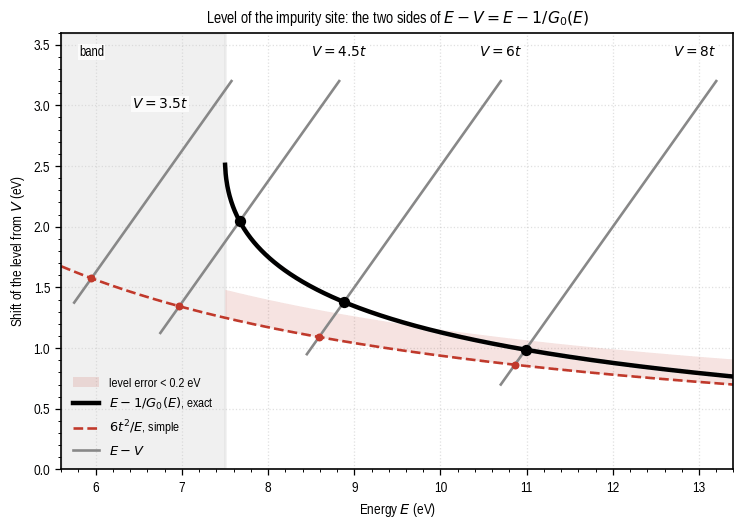

**Setting.** A simple cubic lattice has one orbital per site at energy zero and hopping $-t$ to the six nearest neighbours, with $t = 1.25$ eV. Its band ends at $6t = 7.5$ eV. One site is raised to energy $V > 0$. If $V$ is large enough, a bound level at energy $E$ splits off above the band. We want a formula for $E$ that needs no lattice integral, and the range of $V$ in which it can be trusted to 0.2 eV.

**The simple formula.** Let $\psi_0$ be the amplitude on the impurity and $\psi_1$ that on each neighbour. The equation for the impurity site is

$$(E - V)\,\psi_0 = -6t\,\psi_1 .$$

Suppose the neighbours feel only the impurity and nothing further out. Then $E\psi_1 = -t\psi_0$, and

$$E - V = \frac{6t^2}{E}, \qquad E = \tfrac12\left(V + \sqrt{V^2 + 24t^2}\right).$$

The left side of the first equation is a grey line in the figure, one for each $V$; the right side is the dashed curve. Red dots mark the solutions.

**The sign of the error.** Now restore the rest of the lattice. Remove the impurity site and consider the symmetric combination of its six neighbours. This state is spread over energies $\varepsilon$ of the remaining lattice, all within the original band. The exact condition is

$$E - V = 6t^2\left\langle \frac{1}{E-\varepsilon}\right\rangle ,$$

where the brackets average over that spread. The right side does not contain $V$, so it can be taken from the perfect lattice. There it equals $E - 1/G_0(E)$, with $G_0$ the Green function on a single site. This is the black curve.

Hops always lead from one sublattice to the other, so the spread is symmetric about zero and odd powers of $\varepsilon$ average out:

$$6t^2\left\langle \frac{1}{E-\varepsilon}\right\rangle = \frac{6t^2}{E}\left(1 + \frac{\langle\varepsilon^2\rangle}{E^2} + \frac{\langle\varepsilon^4\rangle}{E^4} + \dots\right).$$

Every correction is positive and falls as $E$ grows. Two results follow for levels above the band:

1. The simple formula always puts the level too low.
2. The vertical gap between the two curves shrinks steadily with energy.

The first correction can be counted. One hop outward from the six neighbours reaches 6 sites by one path and 12 sites by two paths, so $\langle\varepsilon^2\rangle = t^2(6\cdot 1 + 12\cdot 4)/6 = 9t^2$. At the right edge of the figure, $E = 13.4$ eV, this term alone demands a gap of $14.06/179.6 \approx 8\,\%$ of the dashed height. The curves there are about 10 % apart, which leaves a little for the higher terms, as it should.

**From gap to level error.** The error in $E$ is not the vertical gap. Both solutions for a given $V$ lie on the same grey line, which has slope 1, so the error is the horizontal distance from red dot to black dot. Because the dashed curve falls, this is always less than the vertical gap at the exact level.

The pink strip does this conversion for every $V$ at once. From any point on its upper edge, a step of 0.2 eV to the left and 0.2 eV down lands on the dashed curve. Wherever the black curve runs inside the strip, the simple level is therefore wrong by less than 0.2 eV.

**The test.** Compare the pairs of dots on the lines for $V = 6t$ and $V = 8t$. In both, red lies to the left of black, as proved, but only one of the black dots is inside the strip. The limit must fall between these two values of $V$.

To find it, follow the black curve from the band edge to the place where it enters the strip. Read the energy and the height there and subtract the second from the first, since $V = E - (E - V)$. The result is about 8.5 eV, or $6.8t$. There is no upper limit: the gap goes on shrinking beyond the frame, and the level error stays below the gap.

**What happens below the range.** Near the band the formula loses more than accuracy. The black curve starts at the edge at a height of about 2.5 eV, so a bound level requires $V$ above roughly $7.5 - 2.5 = 5.0$ eV, or $4.0t$; the closed form gives $3.96t$. The line for $3.5t$ passes above that starting point and never meets the black curve, yet it still has a red dot.

The dashed curve reaches the edge at only $6t^2/(6t) = t = 1.25$ eV. The simple formula thus brings the level out of the band only for $V > 5t$. Between $3.96t$ and $5t$ it places a truly bound level inside the band, as the two dots on the $4.5t$ line show.

**Result.** In this model all energies scale with $t$, so the range holds for any hopping:

$$E \approx \tfrac12\left(V + \sqrt{V^2 + 24t^2}\right) \quad\text{to within } 0.16\,t \quad\text{for } V \gtrsim 6.8\,t .$$

Timing: a run of the calculation behind this took 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
